# Intrinsic anomalous Hall conductivity from Fermi-surface Berry phases

**Question.** A crystal with broken time-reversal symmetry carries a small uniform electric field at zero temperature. Show that

(a) in two dimensions the intrinsic Hall conductivity is $\sigma_{xy}=\dfrac{e^2}{h}\dfrac{\phi_F}{2\pi}$ modulo $e^2/h$, where $\phi_F$ is the total Berry phase round the oriented Fermi contours;

(b) in three dimensions $\sigma_{ab}=\dfrac{e^2}{2\pi h}\,\epsilon_{abc}K_c$, where the Fermi contours on slices of the Brillouin zone fix $\mathbf K$ modulo a reciprocal lattice vector $\mathbf G$.

(c) Evaluate $K_z$ and $\sigma_{xy}$ for a model ferromagnet on a body-centred cubic (bcc) lattice, using slices at fixed $k_z$.

## Premises and conventions

1. The electron charge is $-e$ with $e>0$. Repeated Cartesian indices are summed, and $\partial_a=\partial/\partial k_a$.
2. Independent electrons are described by a smooth, finite Hermitian matrix $H(\mathbf k)$ with $H|n\rangle=E_n|n\rangle$. Spin states are counted as separate bands. The velocity operator is $\partial_aH/\hbar$.
3. A constant unitary matrix $V_{\mathbf G}$ relates equivalent points: $H(\mathbf k+\mathbf G)=V_{\mathbf G}H(\mathbf k)V_{\mathbf G}^\dagger$. States at equivalent points are identified through $|n(\mathbf k+\mathbf G)\rangle=V_{\mathbf G}|n(\mathbf k)\rangle$.
4. The Berry connection and curvature of a band are
$$A_a=-i\langle n|\partial_an\rangle,\qquad F_{ab}=\partial_aA_b-\partial_bA_a .$$
The Berry phase of a closed curve is $\oint A_a\,dk_a$. The definition with $+i$ would reverse the signs of $A$, $F$ and the phase.
5. "Intrinsic" means the current linear in the field that comes from field-induced band mixing, with the occupation $f_n$ kept at its equilibrium value. At zero temperature $f_n=1$ for $E_n<E_F$ and $f_n=0$ for $E_n>E_F$.
6. In two dimensions no occupied state, and no state at $E_F$, is degenerate. In three dimensions bands may touch at isolated points, but none of these lies at $E_F$.
7. Fermi contours are smooth closed curves on the Brillouin torus. In three dimensions this holds for all but finitely many slices of each family used, and every slice meets the Fermi surface in a set of zero area.

## Part (a): two dimensions

### Step 1. Velocity in a weak field

The field $\mathbf E$ makes the wave vector move as $\hbar\dot k_b=-eE_b$. It is switched on slowly, so that the state follows its band. Write the state as
$$|\psi\rangle=e^{i\gamma(t)}\Big(|n\rangle+\sum_{m\ne n}c_m|m\rangle\Big),$$
with $c_m$ of first order in the field. Insert this in $i\hbar\,\partial_t|\psi\rangle=H|\psi\rangle$ and project on $|m\rangle$. To lowest order $-\hbar\dot\gamma=E_n$, and time derivatives of $c_m$ are of second order. Hence
$$i\hbar\langle m|\partial_bn\rangle\dot k_b+E_nc_m=E_mc_m
\quad\Rightarrow\quad
c_m=-\,\frac{i\hbar\,\langle m|\partial_bn\rangle\,\dot k_b}{E_n-E_m}.$$

Differentiating $H|n\rangle=E_n|n\rangle$ and projecting gives
$$\langle n|\partial_aH|n\rangle=\partial_aE_n,\qquad \langle m|\partial_aH|n\rangle=(E_n-E_m)\langle m|\partial_an\rangle .$$
The complex conjugate of the second relation is $\langle n|\partial_aH|m\rangle=(E_n-E_m)\langle\partial_an|m\rangle$. The mean velocity to first order is therefore
$$v_a=\frac{\partial_aE_n}{\hbar}+\frac1\hbar\sum_{m\neq n}\big(\langle n|\partial_aH|m\rangle c_m+\text{c.c.}\big)
=\frac{\partial_aE_n}{\hbar}-i\sum_{m\ne n}\big(\langle\partial_an|m\rangle\langle m|\partial_bn\rangle-\text{c.c.}\big)\dot k_b .$$
The missing term $m=n$ can be added, because $\langle\partial_an|n\rangle\langle n|\partial_bn\rangle$ is a product of two imaginary numbers, so it is real and cancels against its conjugate. Completeness then gives
$$v_a=\frac{\partial_aE_n}{\hbar}-i\big(\langle\partial_an|\partial_bn\rangle-\langle\partial_bn|\partial_an\rangle\big)\dot k_b
=\frac{\partial_aE_n}{\hbar}+F_{ab}\,\dot k_b .$$

### Step 2. Conductivity as an integral over occupied states

With $\dot k_b=-eE_b/\hbar$, the second term of $v_a$ is $-(e/\hbar)F_{ab}E_b$. Multiplying by the charge $-e$ and summing over occupied states in $d$ dimensions gives
$$\sigma_{ab}=\frac{e^2}{\hbar}\sum_n\int\frac{d^dk}{(2\pi)^d}\,f_n\,F^{(n)}_{ab}.\tag{1}$$
The first term of $v_a$ carries no current at equilibrium occupation: $f_n\,\partial_aE_n$ is the derivative of the periodic function $\min(E_n,E_F)$, and its integral over the zone vanishes.

For $d=2$, with $\hbar=h/2\pi$,
$$\sigma_{xy}=\frac{e^2}{h}\,\frac{\Phi}{2\pi},\qquad \Phi=\sum_n\int_{S_n}F^{(n)}_{xy}\,dk_x\,dk_y,\tag{2}$$
where $S_n$ is the occupied region of band $n$ on the Brillouin torus.

### Step 3. Stokes' theorem without a global gauge

A smooth phase choice for $|n\rangle$ need not exist on all of $S_n$. Cut $S_n$ into small cells $P$, each with its own smooth choice $|n^P\rangle$. At each vertex $p$ fix one reference vector $|w_p\rangle$, and define $\lambda_P(p)$ by $|n^P(p)\rangle=e^{i\lambda_P(p)}|w_p\rangle$. To an edge running from $p$ to $q$ assign the number
$$W_{pq}=\exp\Big(i\int_p^qA^P_a\,dk_a-i\lambda_P(q)+i\lambda_P(p)\Big).$$

*$W_{pq}$ does not depend on the cell used.* Changing the choice to $e^{i\chi}|n^P\rangle$ adds $\partial_a\chi$ to $A_a$. The integral grows by $\chi(q)-\chi(p)$, while $\lambda(q)-\lambda(p)$ grows by the same amount modulo $2\pi$. The exponential is unchanged.

*Around one cell* the $\lambda$ terms cancel, and Stokes' theorem applies because the choice is smooth there:
$$\prod_{\partial P}W=\exp\Big(i\oint_{\partial P}A_a\,dk_a\Big)=\exp\Big(i\int_PF_{xy}\,dk_x\,dk_y\Big).$$

*Multiply over all cells of $S_n$.* Each interior edge occurs twice, in opposite directions, and $W_{qp}=W_{pq}^{-1}$. This includes edges on the zone boundary, since $V_{\mathbf G}$ is constant and leaves $A_a$ unchanged. The edges of $\partial S_n$ remain:
$$\exp\Big(i\int_{S_n}F^{(n)}_{xy}\,dk_x\,dk_y\Big)=\prod_{C\subset\partial S_n}e^{i\phi_C}.\tag{3}$$
Here $C$ runs over the Fermi contours of band $n$, traversed with occupied states on the left, and $\phi_C$ is the Berry phase of $C$.

### Step 4. Result in two dimensions

Let $\phi_F=\sum_C\phi_C$ over all bands. The product of (3) over bands states that $\Phi=\phi_F+2\pi N$ with integer $N$. Equation (2) becomes
$$\boxed{\;\sigma_{xy}=\frac{e^2}{h}\Big(\frac{\phi_F}{2\pi}+N\Big)\;}\tag{4}$$
A filled band has no contour. Its right-hand side in (3) is 1, so it contributes an integer multiple of $e^2/h$. Fermi-contour phases cannot supply this integer.

## Part (b): three dimensions

### Step 5. The vector $\mathbf K$

An antisymmetric tensor in three dimensions is equivalent to a vector: $F_{ab}=\epsilon_{abc}F_c$. Define
$$\mathbf K=\frac1{2\pi}\sum_n\int d^3k\,f_n\,\mathbf F^{(n)} .$$
Since $\dfrac{e^2}{\hbar(2\pi)^3}=\dfrac{e^2}{2\pi h}\cdot\dfrac1{2\pi}$, equation (1) reads
$$\boxed{\;\sigma_{ab}=\frac{e^2}{2\pi h}\,\epsilon_{abc}K_c\;}\tag{5}$$

### Step 6. Slicing the zone

Take a right-handed primitive basis $\mathbf a_i$ of the lattice and its reciprocal basis, $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$. Write $\mathbf k=\sum_it_i\mathbf b_i$ with $0\le t_i<1$. Let $\Omega_b=\mathbf b_1\cdot(\mathbf b_2\times\mathbf b_3)$. Then $d^3k=\Omega_b\,dt_1dt_2dt_3$, and for cyclic $(i,j,l)$
$$\mathbf a_i=\frac{2\pi}{\Omega_b}\,\mathbf b_j\times\mathbf b_l .$$
Projecting $\mathbf K$ on $\mathbf a_i$ gives
$$\mathbf K\cdot\mathbf a_i=\int_0^1dt_i\,\Phi_i(t_i),\qquad
\Phi_i(t_i)=\sum_n\int_0^1\!\!\int_0^1dt_j\,dt_l\;f_n\,\mathbf F^{(n)}\cdot(\mathbf b_j\times\mathbf b_l).\tag{6}$$
$\Phi_i(t_i)$ is the curvature flux through the occupied part of one slice. The slice is a two-dimensional torus, so Step 3 applies to it. For all but finitely many $t_i$,
$$e^{i\Phi_i(t_i)}=\prod_Ce^{i\phi_C(t_i)},\tag{7}$$
with occupied states on the left of each contour when viewed from the side to which $\mathbf b_j\times\mathbf b_l$ points. The exceptional slices pass through a band touching or meet the Fermi surface in something other than smooth closed curves.

### Step 7. The flux is continuous from slice to slice

Insert the matrix elements of Step 1 into the curvature:
$$F^{(n)}_{ab}=-i\sum_{m\ne n}\frac{X_{nm}}{(E_n-E_m)^2},\qquad
X_{nm}=\langle n|\partial_aH|m\rangle\langle m|\partial_bH|n\rangle-\langle n|\partial_bH|m\rangle\langle m|\partial_aH|n\rangle .$$
Because $X_{mn}=-X_{nm}$, pairs of occupied bands cancel in $\sum_nf_nF^{(n)}_{ab}$. What remains are pairs of an occupied $n$ and an empty $m$.

For these pairs $E_m-E_n$ has a positive lower bound. Otherwise some sequence of points would have $E_m-E_n\to0$ with $E_n\le E_F\le E_m$. By compactness of the zone it would have a limit point with a degeneracy at $E_F$, which premise 6 excludes.

The summed integrand is thus bounded, and it is continuous away from the Fermi surface and the isolated touchings. These sets have zero area in each slice. The dominated convergence theorem then makes $\Phi_i(t_i)$ continuous.

### Step 8. $\mathbf K$ is fixed modulo $\mathbf G$

The right-hand side of (7) is known from the Fermi contours and extends continuously to the exceptional slices. Let $\phi_i(t_i)$ be a continuous choice of its phase. Then $\Phi_i-\phi_i$ is continuous and a multiple of $2\pi$, so it equals $2\pi N_i$ with one integer $N_i$ for the whole family of slices. From (6),
$$\mathbf K\cdot\mathbf a_i=\int_0^1dt_i\,\phi_i(t_i)+2\pi N_i .$$
Since $\mathbf K=\frac1{2\pi}\sum_i(\mathbf K\cdot\mathbf a_i)\,\mathbf b_i$,
$$\boxed{\;\mathbf K=\sum_i\mathbf b_i\int_0^1\frac{dt_i}{2\pi}\,\phi_i(t_i)+\mathbf G,\qquad \mathbf G=\sum_iN_i\mathbf b_i\;}\tag{8}$$

## Part (c): bcc lattice sliced at fixed $k_z$

### Step 9. Slices of the bcc zone

For cubic lattice parameter $a$, choose
$$\mathbf a_1=\tfrac a2(1,-1,1),\quad \mathbf a_2=\tfrac a2(1,1,1),\quad \mathbf a_3=a(0,0,1).$$
Their triple product is $a^3/2$, the primitive-cell volume of the bcc lattice. The reciprocal basis is
$$\mathbf b_1=\tfrac{2\pi}a(1,-1,0),\quad \mathbf b_2=\tfrac{2\pi}a(1,1,0),\quad \mathbf b_3=\tfrac{2\pi}a(-1,0,1).$$
Slices of constant $t_3$ are planes of constant $k_z=2\pi t_3/a$, and $\mathbf b_1\times\mathbf b_2$ points along $+z$. The component of (8) along $\mathbf a_3$ is
$$K_z=\frac1{2\pi}\int_{-\pi/a}^{\pi/a}dk_z\,\phi(k_z)+\frac{2\pi}aN_3,\tag{9}$$
where periodicity in $\mathbf b_3$ has been used to centre the range. By (5), the undetermined part of $\sigma_{xy}$ is a multiple of $e^2/(ha)$.

### Step 10. Model Fermi surface

The model shares its lattice type with bcc iron; all its parameters are assumed. One band has an electron pocket around $\mathbf k=0$, and every other band is assumed either full or empty. In and near the pocket, the band is the upper eigenstate of
$$H=\frac{\hbar^2k_z^2}{2m}+\hbar v(k_x\sigma_x+k_y\sigma_y)+\Delta\,\sigma_z,\qquad \Delta>0,$$
acting on two fixed basis states, with Pauli matrices $\sigma_{x,y,z}$. Let $q^2=k_x^2+k_y^2$ and let $\mu>\Delta$ be the Fermi energy on this energy scale. The upper energy is
$$E_+=\frac{\hbar^2k_z^2}{2m}+\sqrt{\Delta^2+\hbar^2v^2q^2}.$$
On the slice $k_z$ the Fermi contour is a circle, on which the square root equals
$$\rho(k_z)=\mu-\frac{\hbar^2k_z^2}{2m}.$$
It exists for $|k_z|<Q$ with $Q=\sqrt{2m(\mu-\Delta)}/\hbar$.

With azimuth $\alpha$ and $\cos\theta=\Delta/\rho$, the state on the circle is $\big(\cos\frac\theta2,\;e^{i\alpha}\sin\frac\theta2\big)$, so $-i\langle n|\partial_\alpha n\rangle=\sin^2\frac\theta2$. The occupied states lie inside, hence the circle is traversed anticlockwise:
$$\phi(k_z)=2\pi\sin^2\frac\theta2=\pi\Big(1-\frac{\Delta}{\rho(k_z)}\Big).$$
This tends to zero as $|k_z|\to Q$ and joins continuously to $\phi=0$ on slices without a contour.

Put $k_z=Qz$ and $s=\sqrt{1-\Delta/\mu}$, so that $\rho=\mu(1-s^2z^2)$. The pocket part of (9) is
$$K_z^{\rm p}=\frac Q2\int_{-1}^1dz\Big(1-\frac{1-s^2}{1-s^2z^2}\Big)
=Q\Big(1-\frac{1-s^2}{s}\,\operatorname{artanh}s\Big),$$
because $\int_{-1}^1dz/(1-s^2z^2)=(2/s)\operatorname{artanh}s$. The velocity $v$ sets the radius of the circles and drops out of $K_z^{\rm p}$.

Step 10 is illustrated by the Berry phase $\phi(k_z)$ for three values of $\Delta$, with the assumed values $\mu=$ 200 meV and $m=$ 1 free-electron mass held fixed. The phase is largest at $k_z=0$ and falls continuously to zero at $|k_z|=Q$; a smaller $\Delta$ brings it closer to $\pi$ and widens the range of slices that contribute. The area under each curve, divided by $2\pi$, is $K_z^{\rm p}$.

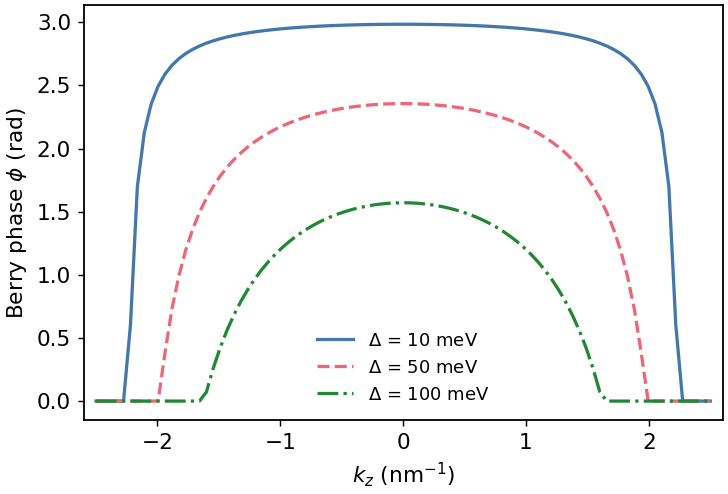

### Step 11. Numbers

The assumed values are $a=$ 0.3 nm, $\Delta=$ 50 meV, $\mu=$ 200 meV, $m=$ 1 free-electron mass and $v=$ 1.5 × 10⁵ m/s.

- The pocket reaches $Q=$ 1.98 nm⁻¹ along $k_z$, below $\pi/a=$ 10.5 nm⁻¹. Its largest circle has radius 1.96 nm⁻¹, below half the length of $\mathbf b_1$, which is 14.8 nm⁻¹. The pocket therefore does not meet its periodic images.
- On the slice $k_z=0$ the Berry phase is 2.36 rad, and the slice contributes 0.375 $e^2/h$ modulo $e^2/h$.
- On the slice $k_z=Q/2$ the Berry phase is 2.17 rad.
- Integration over all slices gives $K_z^{\rm p}=$ 1.23 nm⁻¹.

Equation (5) then yields
$$\sigma_{xy}=\frac{e^2}{2\pi h}K_z^{\rm p}+N_3\frac{e^2}{ha},$$
with a pocket term of **75.8 S/cm** and a step $e^2/(ha)$ of **1290 S/cm**.

**Check by the volume integral.** The pocket band has $F_{xy}=\hbar^2v^2\Delta/\big[2(\Delta^2+\hbar^2v^2q^2)^{3/2}\big]$. Inserting this in (1) and integrating over the pocket gives 75.8 S/cm, equal to the value from the contour phases. The integer $N_3$ belongs to the filled bands and is not determined by the pocket.